# Fermi level shift in a smooth distribution of grain-boundary states

## Result and conventions

I want the Fermi level $\mu(T)$ that keeps a fixed number of electrons on the gap states of a grain boundary in polycrystalline silicon. The claim is

$$\mu(T)=\mu_0-kT\ln g-\frac{\pi^2}{6}(kT)^2\,\frac{D'(\mu_0)}{D(\mu_0)}+O\big((kT)^4\big). \qquad (1)$$

My conventions and premises:

- $D(E)$ is the number of centres per boundary area and energy. Energies are counted from the valence band edge at the boundary plane, and a prime means $d/dE$.
- A centre is either empty, with $g_0$ equivalent states, or holds one electron at energy $E$, with $g_1$ equivalent states. A second electron is excluded. The ratio is $g=g_1/g_0$, occupied over empty, the same for all centres.
- The centres are independent, and neither their energies nor the band edges move with $T$.
- $D$ is smooth and positive near $\mu_0$ and varies little over a few $kT$. The band edges lie many $kT$ from $\mu$, so I drop terms of order $e^{-\Delta/kT}$, with $\Delta$ the distance to the nearer edge.
- $N$, the number of trapped electrons per area, is fixed. This describes a model film with fully depleted grains, in which the doping sets $N$.
- $\mu_0=\mu(0)$ is the zero-temperature filling level: the states below it number $N$.

One shifted level does most of the work:

$$\eta=\mu+kT\ln g .$$

## Route A: expand the number of trapped electrons

**Occupation.** A centre in contact with a reservoir at $\mu$ has weight $g_0$ when empty and $g_1e^{-(E-\mu)/kT}$ when filled. The filled fraction is

$$f=\frac{g_1e^{-(E-\mu)/kT}}{g_0+g_1e^{-(E-\mu)/kT}}=\frac{1}{1+e^{(E-\eta)/kT}} .$$

So the degeneracy ratio disappears into $\eta$, and what remains is a Fermi function centred on $\eta$.

**Number.** Let $G(E)$ be the number of centres below $E$, so $G'=D$. I integrate $\int D f\,dE$ by parts and drop the edge term:

$$N=\int G(E)\left(-\frac{\partial f}{\partial E}\right)dE .$$

The weight $-\partial f/\partial E$ is even about $\eta$ and has unit area. With $x=(E-\eta)/kT$ its second moment is

$$\int_{-\infty}^{\infty}x^2\left(-\frac{df}{dx}\right)dx=4\int_0^\infty\frac{x\,dx}{e^x+1}=4\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{3}.$$

The first step uses evenness and one integration by parts. The second expands $1/(e^x+1)$ in powers of $e^{-x}$. The sum itself is $\pi^2/12$.

Now I expand $G$ about $\eta$. Odd terms vanish, and the quadratic term carries $G''/2=D'/2$:

$$N=G(\eta)+\frac{\pi^2}{6}(kT)^2D'(\eta)+O\big((kT)^4\big).$$

**Fixed charge.** At zero temperature $N=G(\mu_0)$. Subtracting,

$$G(\eta)-G(\mu_0)=-\frac{\pi^2}{6}(kT)^2D'(\eta)+O\big((kT)^4\big).$$

The left side is $D(\mu_0)(\eta-\mu_0)$ plus a term of order $(\eta-\mu_0)^2$. Since $\eta-\mu_0$ is of order $(kT)^2$, that term is of order $(kT)^4$, as is the change from replacing $D'(\eta)$ by $D'(\mu_0)$. Hence

$$\eta=\mu_0-\frac{\pi^2}{6}(kT)^2\frac{D'(\mu_0)}{D(\mu_0)}+O\big((kT)^4\big),$$

and $\mu=\eta-kT\ln g$ is equation (1).

**Charge response.** Let the potential at fixed $T$ change so that $\mu$ rises by $e\,\delta V$ relative to the levels. The trapped charge grows in magnitude by $e\,\delta N$, which defines a capacitance per area $C=e^2(\partial N/\partial\mu)_T$. Differentiating the number expansion gives

$$C=e^2\left[D(\eta)+\frac{\pi^2}{6}(kT)^2D''(\eta)+\dots\right]. \qquad (2)$$

The leading term is $e^2D(\mu+kT\ln g)$. Reading the density at $\mu$ instead would make an error linear in $T$ whenever $g\neq1$ and $D'\neq0$.

## Route B: count states and use the entropy

Here I start from a closed set of centres and never expand the number of electrons to second order in $T$.

**Entropy.** Take an energy slice with $M$ centres, $n$ of them filled. The number of arrangements is

$$\binom{M}{n}\,g_1^{\,n}\,g_0^{\,M-n}.$$

For large $M$, Stirling's formula with $f=n/M$ and a sum over slices give

$$S=kN_t\ln g_0+kN\ln g+k\int D(E)\,s\,dE,\qquad s=-f\ln f-(1-f)\ln(1-f),$$

where $N_t$ is the total number of centres per area.

**Equilibrium.** I minimise $F=\int D E f\,dE-TS$ at fixed $N$, with $\mu$ as multiplier. Because $ds/df=\ln[(1-f)/f]$, the condition is

$$E-kT\ln g-kT\ln\frac{1-f}{f}=\mu .$$

Thus $\ln[(1-f)/f]=(E-\eta)/kT=x$, and the occupation follows without a reservoir. The multiplier is $\mu=(\partial F/\partial N)_T$. In terms of $x$,

$$s(x)=\ln(1+e^{-x})+\frac{x}{e^x+1},$$

which is even in $x$. Each term integrates to $\pi^2/12$ over positive $x$, so

$$\int_{-\infty}^{\infty}s(x)\,dx=\frac{\pi^2}{3}.$$

**Maxwell relation.** From $dF=-S\,dT+\mu\,dN$,

$$\left(\frac{\partial\mu}{\partial T}\right)_N=-\left(\frac{\partial S}{\partial N}\right)_T .$$

The term $kN\ln g$ contributes $k\ln g$ to $\partial S/\partial N$. For the mixing term I change $\eta$ at fixed $T$. Since $s$ depends on $E-\eta$, an integration by parts moves the derivative onto $D$:

$$\frac{\partial}{\partial\eta}\,k\int D\,s\,dE=k\int D'(E)\,s\,dE=\frac{\pi^2}{3}k^2T\,D'(\eta)+O(T^3).$$

At the same time $\partial N/\partial\eta=\int D(-\partial f/\partial E)\,dE=D(\eta)+O(T^2)$. Dividing,

$$\left(\frac{\partial\mu}{\partial T}\right)_N=-k\ln g-\frac{\pi^2}{3}k^2T\,\frac{D'(\eta)}{D(\eta)}+O(T^3).$$

**Integration from zero temperature.** As $T\to0$ the occupation becomes a step and $\eta\to\mu_0$. Adding $k\ln g$ to both sides shows that $d\eta/dT$ is of order $T$, so $\eta-\mu_0$ is of order $T^2$. I may therefore put $\mu_0$ for $\eta$ on the right at a cost of order $T^3$. Integrating over $T$ at fixed $N$ reproduces equation (1).

**Charge response again.** Now I differentiate (1) with respect to $N$ at fixed $T$. Since $N=G(\mu_0)$, $d\mu_0/dN=1/D(\mu_0)$, and

$$\left(\frac{\partial\mu}{\partial N}\right)_T=\frac1D\left[1-\frac{\pi^2}{6}(kT)^2\left(\frac{D''}{D}-\frac{D'^2}{D^2}\right)+\dots\right].$$

Inverting gives

$$C=e^2\left[D+\frac{\pi^2}{6}(kT)^2\left(D''-\frac{D'^2}{D}\right)+\dots\right], \qquad (3)$$

with everything taken at $\mu_0$. This agrees with (2): the shift of $\eta$ turns $D(\eta)$ into $D(\mu_0)-(\pi^2/6)(kT)^2D'^2/D$.

## What each route assumes

Both routes use the premises at the top: independent centres, two charge states, a common $g$, a smooth $D$ and distant edges. They differ in the rest.

| | Route A | Route B |
|---|---|---|
| Statistics | weights of one centre exchanging electrons with a reservoir | many centres per slice, total number fixed |
| Quantity expanded | number of trapped electrons | entropy derivative |
| Temperatures used | the end points, zero and $T$ | the whole path from zero to $T$ |
| Levels moving with $T$ | allowed if $\mu_0$ is defined by filling the $D$ that holds at $T$ | not allowed in the form given |

The last line needs a reason. If the level energies depend on $T$, then $-\partial F/\partial T$ is the counting entropy minus the average of $\partial E/\partial T$ summed over filled centres. My Maxwell step would then lack a term. Route A compares two fillings of one and the same $D$, so it has no such term.

## A distribution I can fill in closed form

To catch a wrong factor I take a model boundary with

$$D(E)=D_0\,e^{(E-\mu_0)/E_t},\qquad \frac{D'}{D}=\frac1{E_t}.$$

The assumed parameters are $E_t=$ 100 meV, $D_0=$ 10¹³ cm⁻² eV⁻¹, $\mu_0=$ 0.62 eV and $g=$ 2. This $g$ belongs to a nondegenerate empty centre that takes one electron of either spin.

First I let the distribution run over the whole energy axis. With $\tau=kT/E_t<1$ and $w=e^{(E-\eta)/kT}$, Euler's integral gives

$$N=D_0E_t\,e^{(\eta-\mu_0)/E_t}\,\tau\int_0^\infty\frac{w^{\tau-1}}{1+w}\,dw=D_0E_t\,e^{(\eta-\mu_0)/E_t}\,\frac{\pi\tau}{\sin\pi\tau}.$$

At $T=0$ the number is $D_0E_t$, so fixed charge means

$$\eta-\mu_0=-E_t\ln\frac{\pi\tau}{\sin\pi\tau}.$$

The logarithm starts with $\pi^2\tau^2/6$, which returns $-(\pi^2/6)(kT)^2/E_t$. The numbers, in meV:

| $T$ (K) | $-kT\ln g$ | quadratic term of (1) | closed form of $\eta-\mu_0$ |
|---|---|---|---|
| 150 | −8.96 | −2.75 | −2.76 |
| 300 | −17.9 | −11.0 | −11.2 |
| 450 | −26.9 | −24.7 | −26.1 |

At 300 K equation (1) puts the Fermi level 28.9 meV below $\mu_0$.

Temperature is varied at fixed $N$, with $E_t=$ 100 meV and $g=$ 2, and the curves give $\mu-\mu_0$ from the closed form, from equation (1) without its remainder, and from the linear term alone. Equation (1) follows the closed form at low $T$ and ends slightly above it at the highest temperatures, while the linear term alone misses a growing part of the downward shift.

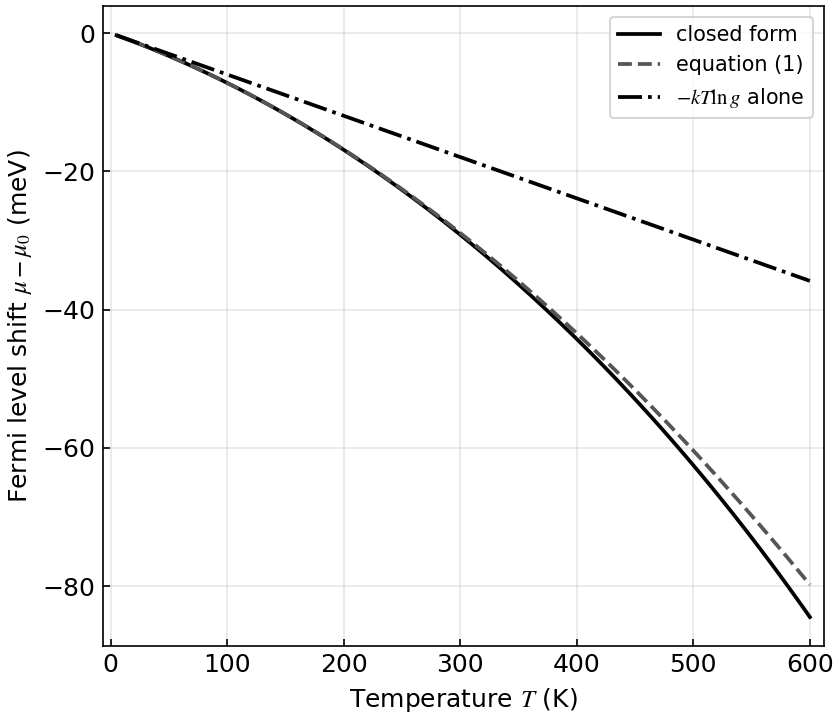

Next I cut the distribution off at the band edges. For the window I use the silicon gap of 1.12 eV at 300 K (compiled value, Wing 2021), held fixed in the model. Putting $\mu$ from (1) into the filling integral over this window returns the zero-temperature number to within 0.25 percent.

**Response in the same model.** Since $N$ is proportional to $e^{\eta/E_t}$, the full response on the whole axis is $C=e^2N/E_t=e^2D_0$ at fixed $N$, independent of $T$. Equation (3) agrees, because $D''-D'^2/D=0$ for an exponential. At 300 K, using (1) for the shifts, I compare four readings of $C/e^2$:

| Reading | cm⁻² eV⁻¹ |
|---|---|
| full response | 10¹³ |
| $D(\eta)+(\pi^2/6)(kT)^2D''(\eta)$ | 9.94 × 10¹² |
| $D(\eta)$ | 8.96 × 10¹² |
| $D(\mu)$ | 7.49 × 10¹² |

The reading at $\mu$ lies farther from the full response than the reading at $\eta$.

## What a conductivity plot shows

Let the film conduct through electrons at the boundary plane, with

$$\sigma=\sigma_{00}\,e^{-(E_c-\mu)/kT},$$

where $\sigma_{00}$ and the conduction band edge $E_c$ do not depend on $T$. Inserting (1) without its remainder,

$$\sigma=\frac{\sigma_{00}}{g}\,\exp\!\left[-\frac{E_c-\mu_0}{kT}-\frac{\pi^2}{6}\,kT\,\frac{D'}{D}\right].$$

The shift linear in $T$ has become the factor $1/g$. It changes the prefactor and leaves the slope of $\ln\sigma$ against $1/kT$ untouched. The quadratic shift does enter the slope:

$$E_A=-\frac{d\ln\sigma}{d(1/kT)}=E_c-\mu_0-\frac{\pi^2}{6}(kT)^2\frac{D'}{D}.$$

The actual distance from the Fermi level to the band edge moves the other way when $g>1$ and $D'>0$:

$$E_c-\mu=E_c-\mu_0+kT\ln g+\frac{\pi^2}{6}(kT)^2\frac{D'}{D}.$$

In the model at 300 K, $E_c-\mu_0$ is 0.500 eV, the slope gives $E_A=$ 0.489 eV, and the distance is 0.529 eV. So I cannot read $E_c-\mu$ off the slope. The two differ by

$$E_c-\mu-E_A=kT\ln g+\frac{\pi^2}{3}(kT)^2\frac{D'}{D},$$

which is 39.9 meV here.

For a centre that is a spin doublet before capture and a singlet after it, $g=1/2$. The linear term then raises $\mu$, and the prefactor is doubled instead of halved. The quadratic term keeps its sign, because it depends on $D'/D$ and not on $g$.